# Next calculation: finite contacts at large resistivity anisotropy

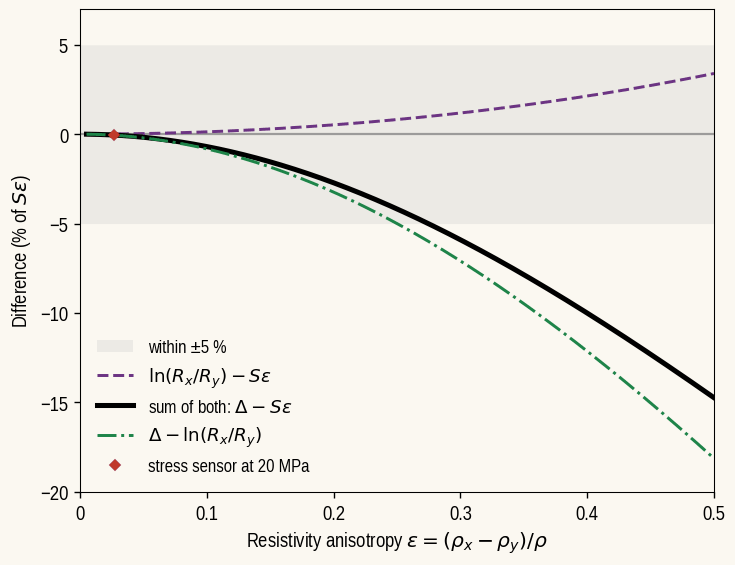

**What is settled.** For a uniform square van der Pauw sheet with point contacts at the corners and principal axes along the edges, the series solution gives the range of the linear law $S\varepsilon$, with $S=3.157$. The normalised difference $\Delta=2(R_x-R_y)/(R_x+R_y)$ follows it within 5 % up to $\varepsilon\approx0.27$, where the solid curve leaves the band. The dashed curve stays inside to the right edge, so $\ln(R_x/R_y)$ extends the same law to at least $\varepsilon=0.5$.

**What is open.** L-shaped contacts with legs one tenth of the edge lower the small-$\varepsilon$ gain by about 3 %. Whether this loss stays constant as $\varepsilon$ grows is unknown.

**Runs.** Solve the sheet with these contacts by finite elements, refining the mesh at the leg ends, for three anisotropies:

1. the red diamond, as the reference gain;
2. the point where the solid curve reads −2 %;
3. $\varepsilon=0.5$.

Store $R_x$ and $R_y$ separately and form both measures.

**Decision.** A constant loss would put $\Delta$ at the band's lower edge in run 2, and would bring the logarithm almost back to $S\varepsilon$ in run 3. If both occur, replace $S$ by the gain from run 1: $\Delta$ then serves up to $\varepsilon\approx0.27$ again, and the logarithm up to 0.5. Otherwise, tabulate the contact correction against $\varepsilon$.